VACANCY DENSITY IN A RANDOM MIXED-CATION OXIDE: PROBLEMS WITH SOLUTIONS

Premises and conventions

An oxide has oxygen sites with z cation neighbours each. Every neighbour position holds cation species i with probability x_i, independently of the other positions, and Σ_i x_i = 1. The cations stay in place during the anneal.

An oxygen site is either occupied or vacant, each in one state. Vacancies are neutral and do not interact. The energy E of a vacancy is the cost of moving the oxygen atom from its site to a reference state. The film is in equilibrium with an oxygen reservoir of chemical potential μ per atom, measured from the same reference state.

The number e_i is the vacancy energy of a site whose z neighbours are all of species i. For a site with neighbours s_1, ..., s_z the model sets

E = (e_{s_1} + ... + e_{s_z})/z.

T is the absolute temperature, k is Boltzmann's constant and β = 1/(kT). Angle brackets ⟨ ⟩ denote the average over the random cation surroundings.

PROBLEM 1. One site

(a) Find the probability p that a site with vacancy energy E is vacant.
(b) Let e_min be the smallest e_i. Bound the error made by replacing p with w = exp[−β(E + μ)].

Solution

(a) Take the vacant site, with its atom in the reference state, as the zero of energy. The occupied site then has energy −E and holds one atom. In the grand canonical ensemble a state of energy U with N atoms has the weight exp[−β(U − μN)]. The two weights are

vacant: 1
occupied: exp[β(E + μ)].

Hence

p = 1/(1 + exp[β(E + μ)]) = w/(1 + w).

(b) E is an average of z numbers, none of which is below e_min, so E ≥ e_min. Therefore w ≤ w_max, with w_max = exp[−β(e_min + μ)]. Since 1 ≤ 1 + w ≤ 1 + w_max,

w/(1 + w_max) ≤ p ≤ w.

These bounds hold for each surrounding, so they also hold after averaging:

⟨w⟩/(1 + w_max) ≤ ⟨p⟩ ≤ ⟨w⟩.

The dilute condition is w_max ≪ 1. The vacancy fraction is then c = ⟨w⟩, with a relative error below w_max.

PROBLEM 2. Two cation species

Species A has fraction x and species B has fraction 1 − x. Find c in the dilute case by counting the A neighbours.

Solution

The probability of n neighbours A and z − n neighbours B is binomial:

P(n) = C(z,n) xⁿ (1 − x)^(z−n), where C(z,n) = z!/[n!(z − n)!].

Such a site has E = [n e_A + (z − n) e_B]/z. Its Boltzmann factor splits into one factor per neighbour:

exp(−βE) = [exp(−βe_A/z)]ⁿ [exp(−βe_B/z)]^(z−n).

Multiply by P(n), sum from n = 0 to z and use the binomial theorem:

c = exp(−βμ) [x exp(−βe_A/z) + (1 − x) exp(−βe_B/z)]^z.

PROBLEM 3. Any number of cation species

Extend the result of Problem 2 to any number of species.

Solution

Write a_i = exp(−βe_i/z). For a given surrounding,

exp(−βE) = a_{s_1} a_{s_2} ... a_{s_z}.

The neighbours are independent, so the average of the product is the product of the averages. Each average equals

q = Σ_i x_i a_i = Σ_i x_i exp[−e_i/(zkT)].

With z equal factors,

c = exp[−μ/(kT)] q^z = exp[−μ/(kT)] { Σ_i x_i exp[−e_i/(zkT)] }^z.   (result)

At fixed T and μ the prefactor is the same for all compositions, so c is proportional to q^z. If N_O is the number of oxygen sites per volume, the vacancy density is n_V = N_O c.

PROBLEM 4. Comparison with the averaged energy

Let ē = Σ_i x_i e_i and let c̄ = exp[−β(ē + μ)] be the fraction obtained by giving every site the energy ē.

(a) Show that c ≥ c̄ and state when equality holds.
(b) Find the leading term of ln(c/c̄) for a small spread of the e_i.

Solution

(a) Put t_i = −β(e_i − ē)/z. Dividing the result of Problem 3 by c̄ gives

S = c/c̄ = [Σ_i x_i exp(t_i)]^z.

For real t, exp(t) ≥ 1 + t, with equality at t = 0 alone. The definition of ē makes Σ_i x_i t_i = 0. Hence

Σ_i x_i exp(t_i) ≥ Σ_i x_i (1 + t_i) = 1,

and so S ≥ 1. Equality requires t_i = 0 for every species with x_i > 0, which means that all species present have the same e_i.

(b) Let σ² = Σ_i x_i (e_i − ē)². Expansion to second order gives

Σ_i x_i exp(t_i) = 1 + ½ Σ_i x_i t_i² + ... = 1 + β²σ²/(2z²) + ...

Taking the logarithm and multiplying by z,

ln S = σ²/[2z(kT)²] + terms of third and higher order in the t_i.

The leading term grows with the variance of the e_i and falls as 1/z, because the mean of z independent neighbours has the variance σ²/z.

PROBLEM 5. Which sites become vacant

(a) Find the probability y_i that a given neighbour of a vacancy is of species i.
(b) Find the mean energy e_V of the vacated sites and relate it to the slope of ln c against β at fixed μ.
(c) Show that e_V ≤ ē.

Solution

(a) By Bayes' rule, the probability of a surrounding, given that the site is vacant, is its original probability times w/⟨w⟩. The factor exp(−βμ) cancels, which leaves

(x_{s_1} a_{s_1}/q)(x_{s_2} a_{s_2}/q) ... (x_{s_z} a_{s_z}/q).

The neighbours of a vacancy are therefore still independent, with the new probabilities

y_i = x_i a_i/q.

(b) Each of the z neighbours contributes Σ_i y_i e_i/z to the mean energy, so

e_V = Σ_i y_i e_i.

From ln c = −βμ + z ln q and dq/dβ = −(1/z) Σ_i x_i e_i a_i,

−∂(ln c)/∂β = μ + Σ_i x_i e_i a_i/q = e_V + μ.

(c) Differentiating y_i gives dy_i/dβ = −y_i (e_i − e_V)/z. Then

de_V/dβ = −(1/z) Σ_i y_i e_i (e_i − e_V) = −(1/z) Σ_i y_i (e_i − e_V)² ≤ 0.

At β = 0 every a_i equals 1, so y_i = x_i and e_V = ē. Since e_V does not rise with β, e_V ≤ ē at every positive temperature.

PROBLEM 6. A model In-Sn-Zn-O film annealed at 350 °C

Film 1 has the cation fractions x_In = 0.4, x_Sn = 0.2 and x_Zn = 0.4. The model parameters are all assumed:

z = 4
e_In = 2.6 eV, e_Sn = 3.2 eV, e_Zn = 3.0 eV
μ = −2.0 eV
N_O = 5 × 10²² cm⁻³

The numbers below are results of this model.

(a) Calculate the vacancy fraction and density, and check the dilute condition.
(b) Compare them with the values from the averaged energy.
(c) Describe the surroundings of the vacancies.
(d) Film 2 has x_In = 0.2, x_Sn = 0.2 and x_Zn = 0.6, with the same model parameters. By what factor does the vacancy density change from film 1 to film 2?

Solution

(a) The temperature is T = 623.15 K, so kT = 53.7 meV. Taking the indium term out of the bracket gives

c = w_In [x_In + x_Sn r_Sn + x_Zn r_Zn]^z,

with w_In = exp[−(e_In + μ)/(kT)] and r_i = exp[−(e_i − e_In)/(zkT)]. The values are

w_In = 1.40 × 10⁻⁵
r_Sn = 0.0612
r_Zn = 0.155
bracket = 0.474

The vacancy fraction and density are

c = 7.11 × 10⁻⁷
n_V = N_O c = 3.56 × 10¹⁶ cm⁻³.

Indium has the smallest e_i, so w_max = w_In. By Problem 1 the relative error of the dilute formula is below 1.40 × 10⁻⁵, and the dilute condition is met.

(b) The averaged energy is ē = 2.88 eV. It gives

c̄ = 7.64 × 10⁻⁸
N_O c̄ = 3.82 × 10¹⁵ cm⁻³.

The ratio is S = c/c̄ = 9.31, which is above 1 as Problem 4 requires. With σ = 0.240 eV, the leading term of Problem 4(b) alone would give S = 12.1. This is larger than the full value, so the higher terms together lower S here.

(c) The neighbour probabilities at a vacancy are

y_In = 0.843
y_Sn = 0.0258
y_Zn = 0.131

Indium is enriched around vacancies, while tin and zinc are depleted. Sites with indium neighbours alone make up the fraction x_In^z = 0.0256 of all oxygen sites, but they hold the fraction y_In^z = 0.506 of all vacancies.

The mean energy of the vacated sites is e_V = 2.67 eV, below ē. At this temperature and fixed μ, the slope −∂(ln c)/∂β is e_V + μ = 0.668 eV. The averaged energy would give ē + μ = 0.880 eV.

(d) The factor w_In is common to both films and cancels. The bracket of film 2 is 0.305, so

n_V(film 2)/n_V(film 1) = (0.305/0.474)^z = 0.172.

The density in film 2 is 6.11 × 10¹⁵ cm⁻³. The averaged energy rises to 2.96 eV and would give the ratio

exp[−(ē₂ − ē₁)/(kT)] = 0.225.

From film 1 to film 2, the vacancy density falls by a larger factor than the averaged energy predicts. The ratio of the two predictions is S₂/S₁ = 0.762: film 2 gains less from its low-energy sites than film 1 does.

The plot below shows the vacancy density against x_In, with zinc replacing indium at fixed x_Sn = 0.2, for 350 °C, μ = −2.0 eV and the other model parameters unchanged. The averaged energy gives a straight line on the logarithmic scale, while the full result lies above it and bends. The gap between them, which is ln S, is widest at intermediate indium fractions, close to film 1, and narrows towards both ends.

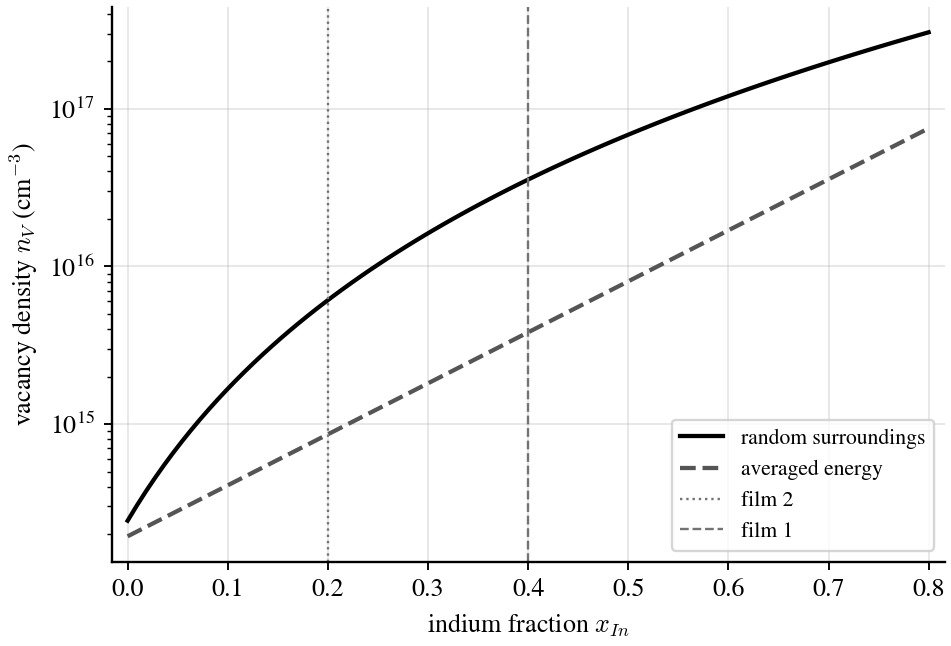

